\section*{Full silicidation of slabs, wires and spheres}

\textbf{Student:} A flat silicide film grows as $x^2=Kt$. My silicon nanowire has radius $r_0$ and is surrounded by nickel. The front has to travel a distance $r_0$, so why is the time for complete reaction not simply $r_0^2/K$?

\textbf{Lecturer:} Because the flat law assumes that the metal crosses equal areas all the way from the nickel to the silicon. In a wire the area shrinks on the way in. We shall derive the time for three shapes together: a slab of half-thickness $r_0$ reacted from both faces, a cylinder of radius $r_0$ reacted from its side, and a sphere of radius $r_0$. The result will be
\begin{equation}
t_{\mathrm{slab}}=\frac{r_0^2}{K},\qquad
t_{\mathrm{cyl}}=\frac{1}{2}\,\frac{r_0^2}{K},\qquad
t_{\mathrm{sph}}=\frac{1}{3}\,\frac{r_0^2}{K}.
\label{eq:result}
\end{equation}

\textbf{Student:} Then I want the premises first.

\textbf{Lecturer:} There are six.
\begin{enumerate}
\item Metal is the moving species. It crosses the silicide inward and reacts at the boundary between silicide and silicon. The silicon core takes up no metal.
\item One silicide phase forms, at constant temperature, starting from bare silicon at $t=0$. The core keeps the symmetry of the slab, cylinder or sphere, and no metal enters through the ends of the wire or the edges of the slab.
\item The silicide occupies the same volume as the silicon it replaces, and there is no stress.
\item Let $N$ be the number of metal atoms per volume of silicide at the silicon side, and let $C$ be the excess of metal concentration above $N$. At the silicon side $C=0$. At the nickel side $C=C_s$, a constant. Both values are independent of curvature, and neither boundary reaction limits the rate.
\item The excess metal obeys Fick's law with a constant diffusivity $D$.
\item Transport is quasi-steady: at each instant the term $\partial C/\partial t$ in the diffusion equation is set to zero.
\end{enumerate}

\textbf{Student:} Premise 3 bothers me. Metal goes into the silicon, yet the volume does not change. Where is the room for it?

\textbf{Lecturer:} The premise concerns the volume per silicon atom: it is taken to be the same in the silicide as in silicon. The consequence we need is geometrical. The outer surface of the silicide stays at $r_0$ while the core shrinks. The nickel outside loses atoms, and premise 4 requires it to remain in contact with that surface and to supply enough metal to finish the reaction.

\textbf{Student:} And premise 6? The boundary moves, so the concentration profile must change with time.

\textbf{Lecturer:} It does change, through the position of the boundary. What we drop is the metal needed to fill up the changing profile. In the quasi-steady profile $C$ lies between 0 and $C_s$. The excess stored in the silicide is therefore at most $C_s$ times its volume, while the metal bound in it is $N$ times its volume. The ratio of stored excess to bound metal is at most $C_s/N$, and the premise takes this ratio to be small.

\textbf{Student:} Fine. Set up the flow.

\textbf{Lecturer:} Let $\rho$ be the distance from the midplane, axis or centre, and let $r(t)$ be the value of $\rho$ at the edge of the silicon core. The silicide fills $r<\rho<r_0$. Let $A(\rho)$ be the area of the surface at distance $\rho$. For the slab we follow one half, so $A$ is the area of one face. For a cylinder of length $\ell$ it is $2\pi\rho\ell$, and for the sphere $4\pi\rho^2$. With $d$ equal to one, two and three for slab, cylinder and sphere,
\begin{equation}
A(\rho)\propto\rho^{\,d-1}.
\label{eq:area}
\end{equation}
We count the metal current $I$, in atoms per time, as positive inward. Since $C$ rises outward, Fick's law gives
\begin{equation}
I=A(\rho)\,D\,\frac{dC}{d\rho}.
\label{eq:fick}
\end{equation}
Quasi-steady transport means that no metal accumulates between two neighbouring surfaces. Hence $I$ has the same value at every $\rho$ in the silicide, although it changes with time.

\textbf{Student:} So you can divide by $A$ and integrate.

\textbf{Lecturer:} Yes, from $C=0$ at $\rho=r$ to $C=C_s$ at $\rho=r_0$:
\begin{equation}
C_s=\frac{I}{D}\int_r^{r_0}\frac{d\rho}{A(\rho)}.
\label{eq:drop}
\end{equation}
Next comes the metal balance at the core. In a time $dt$ the core edge moves by $dr<0$, and a volume $-A(r)\,dr$ of silicon becomes silicide. This new silicide contains $N$ metal atoms per volume, because $C=0$ there. The current has to supply them:
\begin{equation}
I=-N\,A(r)\,\frac{dr}{dt}.
\label{eq:balance}
\end{equation}
Inserting (\ref{eq:balance}) into (\ref{eq:drop}) gives
\begin{equation}
-\frac{dr}{dt}=\frac{D\,C_s}{N\,L(r)},\qquad
L(r)=A(r)\int_r^{r_0}\frac{d\rho}{A(\rho)}.
\label{eq:front}
\end{equation}
The length $L(r)$ replaces the film thickness of the flat case.

\textbf{Student:} Show me that it really reduces to the flat law, with the right factor in $K$.

\textbf{Lecturer:} For the slab $A$ is constant, so $L=r_0-r=x$, the silicide thickness on one side. Then $dx/dt=DC_s/(Nx)$, or $d(x^2)/dt=2DC_s/N$. With $x=0$ at $t=0$ this integrates to
\begin{equation}
x^2=Kt,\qquad K=\frac{2DC_s}{N}.
\label{eq:K}
\end{equation}
This fixes the convention for $K$: it multiplies $t$ with no further factor of two. The front equation for every shape becomes
\begin{equation}
-\frac{dr}{dt}=\frac{1}{2}\,\frac{K}{L(r)}.
\label{eq:frontK}
\end{equation}

\textbf{Student:} The slab is $2r_0$ thick. Should its time not contain $(2r_0)^2$?

\textbf{Lecturer:} That would be the time for reaction from one face. Here two fronts start together, each covers $r_0$, and they meet at the midplane. Setting $x=r_0$ in (\ref{eq:K}) gives $t_{\mathrm{slab}}=r_0^2/K$, a quarter of the one-sided time $4r_0^2/K$.

\textbf{Student:} Now the wire.

\textbf{Lecturer:} With $A\propto\rho$,
\begin{equation}
L_{\mathrm{cyl}}(r)=r\int_r^{r_0}\frac{d\rho}{\rho}=r\ln\frac{r_0}{r}.
\label{eq:Lcyl}
\end{equation}
We separate variables in (\ref{eq:frontK}) and integrate from the start, when the core edge is at $r_0$, to the moment when it is at $r$:
\begin{equation}
t(r)=\frac{2}{K}\int_r^{r_0}s\,\ln\frac{r_0}{s}\,ds .
\label{eq:tint}
\end{equation}
An antiderivative of the integrand is $\frac{1}{2}s^2\ln(r_0/s)+\frac{1}{4}s^2$. Indeed, its derivative is $s\ln(r_0/s)-\frac{1}{2}s+\frac{1}{2}s$. Therefore
\begin{equation}
t(r)=\frac{1}{K}\left[\frac{r_0^2-r^2}{2}-r^2\ln\frac{r_0}{r}\right].
\label{eq:tcyl}
\end{equation}
As $r\to0$ the product $r^2\ln(r_0/r)$ tends to zero, and $t_{\mathrm{cyl}}=\frac{1}{2}\,r_0^2/K$ remains.

\textbf{Student:} I object. By (\ref{eq:drop}) the current into the wire is
\begin{equation}
I=\frac{2\pi\ell D C_s}{\ln(r_0/r)},
\label{eq:Icyl}
\end{equation}
and this goes to zero as the core vanishes. How can a reaction finish when its supply dies out?

\textbf{Lecturer:} The demand dies out faster. To advance by a given distance the front needs metal in proportion to $r$, while the current falls as $1/\ln(r_0/r)$. The front speed is their quotient, proportional to $1/[r\ln(r_0/r)]$, and it grows without bound as $r\to0$.

\textbf{Student:} So the front accelerates throughout?

\textbf{Lecturer:} No. It starts fast because the silicide is thin, slows down, and then speeds up again. The derivative of $r\ln(r_0/r)$ is $\ln(r_0/r)-1$. It is positive for $r<r_0/e$ and negative for $r>r_0/e$, so $L_{\mathrm{cyl}}$ has its maximum $r_0/e$ at $r=r_0/e$. The speed is lowest there:
\begin{equation}
\left(-\frac{dr}{dt}\right)_{\min}=\frac{eK}{2r_0}.
\label{eq:vmin}
\end{equation}

\textbf{Student:} An unbounded speed near the axis makes me distrust the end of the calculation. How much of the total time comes from there?

\textbf{Lecturer:} Let $w=r^2/r_0^2$ be the fraction of the silicon that is still unreacted. Since $2\ln(r_0/r)=-\ln w$, equation (\ref{eq:tcyl}) becomes
\begin{equation}
\frac{t}{t_{\mathrm{cyl}}}=1-w+w\ln w .
\label{eq:w}
\end{equation}
The remaining fraction of the time is $w(1-\ln w)$, which tends to zero with $w$. Within the model, the last part of the core adds a vanishing share to the total.

\textbf{Student:} Let me attack the factor of two from another side. At equal silicide thickness, does the wire take in more metal per outer area than a flat film?

\textbf{Lecturer:} It takes in less. For $y>0$ and $y\neq1$ we have $\ln y<y-1$. Put $y=r/r_0$ to obtain $r_0\ln(r_0/r)>r_0-r$. Put $y=r_0/r$ to obtain $r\ln(r_0/r)<r_0-r$. Dividing the current (\ref{eq:Icyl}) by the outer and the inner area then gives
\begin{equation}
\frac{DC_s}{r_0\ln(r_0/r)}<\frac{DC_s}{r_0-r}<\frac{DC_s}{r\ln(r_0/r)} .
\label{eq:ineq}
\end{equation}
On the left is the flux at the nickel side of the wire, in the middle the flux in a flat film of the same thickness, and on the right the flux at the core. Convergence of the flow raises the flux at the core above the flat value, and that flux sets the front speed.

\textbf{Student:} Then do the sphere, where the convergence is stronger.

\textbf{Lecturer:} With $A\propto\rho^2$,
\begin{equation}
L_{\mathrm{sph}}(r)=r^2\left(\frac1r-\frac1{r_0}\right)=r\left(1-\frac{r}{r_0}\right).
\label{eq:Lsph}
\end{equation}
Integrating (\ref{eq:frontK}) from the start to core radius $r$ gives
\begin{equation}
t(r)=\frac{2}{K}\int_r^{r_0}\left(s-\frac{s^2}{r_0}\right)ds
=\frac1K\left[\frac{r_0^2}{3}-r^2+\frac{2r^3}{3r_0}\right].
\label{eq:tsph}
\end{equation}
At $r=0$ this is $t_{\mathrm{sph}}=\frac{1}{3}\,r_0^2/K$.

\textbf{Student:} One, one half, one third. Three separate integrals that happen to line up do not convince me. Is there a reason?

\textbf{Lecturer:} There is. Keep $A$ general and write the total time from (\ref{eq:front}) and (\ref{eq:frontK}):
\begin{equation}
t_d=\frac2K\int_0^{r_0}A(r)\left[\int_r^{r_0}\frac{d\rho}{A(\rho)}\right]dr .
\label{eq:double}
\end{equation}
The region of integration is $0<r<\rho<r_0$ and the integrand is positive, so Tonelli's theorem lets us integrate over $r$ first:
\begin{equation}
t_d=\frac2K\int_0^{r_0}\frac{1}{A(\rho)}\left[\int_0^{\rho}A(r)\,dr\right]d\rho
=\frac2K\int_0^{r_0}\frac{V(\rho)}{A(\rho)}\,d\rho .
\label{eq:swap}
\end{equation}
Here $V(\rho)$ is the volume enclosed by the surface at $\rho$; for the slab it is the volume between the midplane and that surface. From (\ref{eq:area}),
\begin{equation}
\frac{V(\rho)}{A(\rho)}=\frac{1}{\rho^{\,d-1}}\int_0^\rho r^{\,d-1}\,dr=\frac{\rho}{d},
\label{eq:VA}
\end{equation}
and therefore
\begin{equation}
t_d=\frac{2}{K}\int_0^{r_0}\frac{\rho}{d}\,d\rho=\frac{r_0^2}{d\,K}.
\label{eq:general}
\end{equation}

\textbf{Student:} What does the swapped integral mean physically?

\textbf{Lecturer:} Look at one thin layer of silicide at $\rho$. All the metal that reacts further in, $N\,V(\rho)$ atoms, has to pass through it. The layer resists this flow in proportion to $1/A(\rho)$. Each layer thus contributes a time proportional to the volume it feeds divided by its area. That ratio is $\rho$, $\rho/2$ and $\rho/3$ for the three shapes, and the sum over layers keeps the factor $1/d$.

\textbf{Student:} One more test. At early times a thin shell on the wire should not know that it is curved.

\textbf{Lecturer:} Put $r=r_0(1-u)$ in (\ref{eq:tcyl}) and expand for small $u$. The first term in the bracket is $r_0^2(u-\frac12u^2)$. The second, including its sign, is
\begin{equation}
-r_0^2(1-u)^2\left(u+\frac{u^2}{2}+\dots\right)=r_0^2\left(-u+\frac{3}{2}\,u^2+\dots\right).
\label{eq:thin}
\end{equation}
The linear terms cancel and the sum is $r_0^2u^2$ to leading order. With $x=r_0u$ this is $x^2=Kt$, so the wire starts on the flat law with the same $K$.

Slab, cylinder and sphere are compared in the figure by the time each needs to reach a given silicide thickness $r_0-r$, for the same $r_0$ and $K$. The three curves start out together and separate as the silicide thickens. At full conversion they end at 1, 1/2 and 1/3 of $r_0^2/K$.

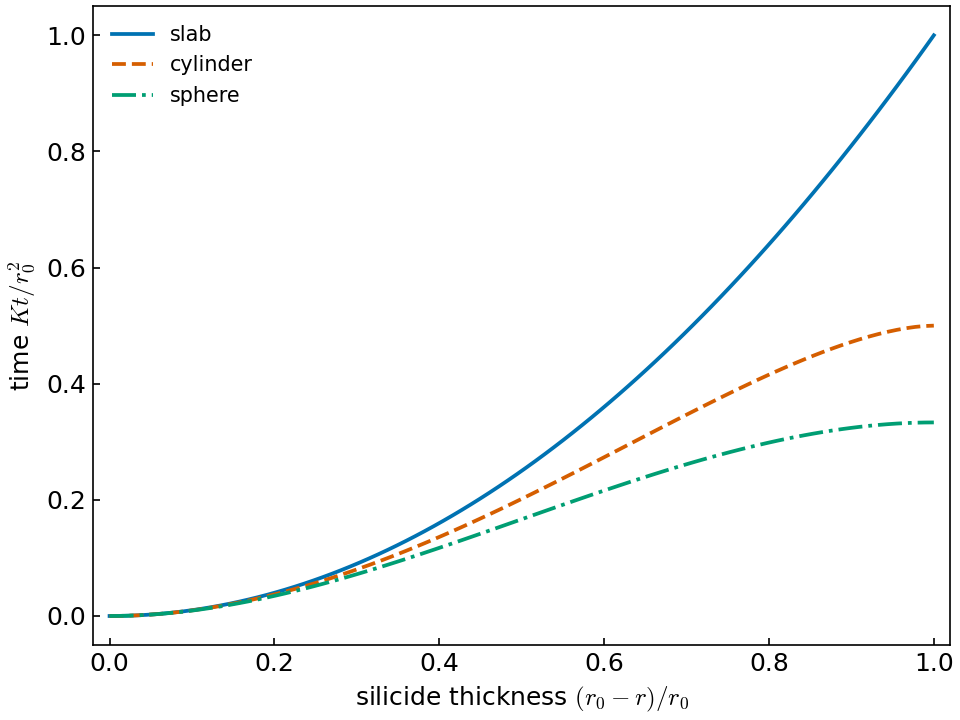

\textbf{Student:} Then give me numbers for a nanowire in nickel.

\textbf{Lecturer:} Take a model silicon wire of radius $r_0=20$ nm, surrounded by nickel along its length and obeying the six premises. For the growth constant we assume $K=10$ nm$^2$/s, so the times below belong to the model. Complete reaction takes
\begin{equation}
t_{\mathrm{cyl}}=\frac{1}{2}\,\frac{r_0^2}{K}=20\ \mathrm{s}.
\label{eq:num}
\end{equation}
Your first estimate, $r_0^2/K$, would have given 40 s.

\textbf{Student:} And when half of that time has passed, is half of the silicon gone?

\textbf{Lecturer:} More than half. Setting the left side of (\ref{eq:w}) to $1/2$ and solving for $w$ gives $w=0.187$. After 10 s the core radius is 8.64 nm, and 81.3 percent of the silicon has been converted. The front is slowest at $r=r_0/e=7.36 $ nm, where (\ref{eq:vmin}) gives a speed of 0.680 nm/s. It passes this radius 11.9 s after the start and reaches the axis at 20 s.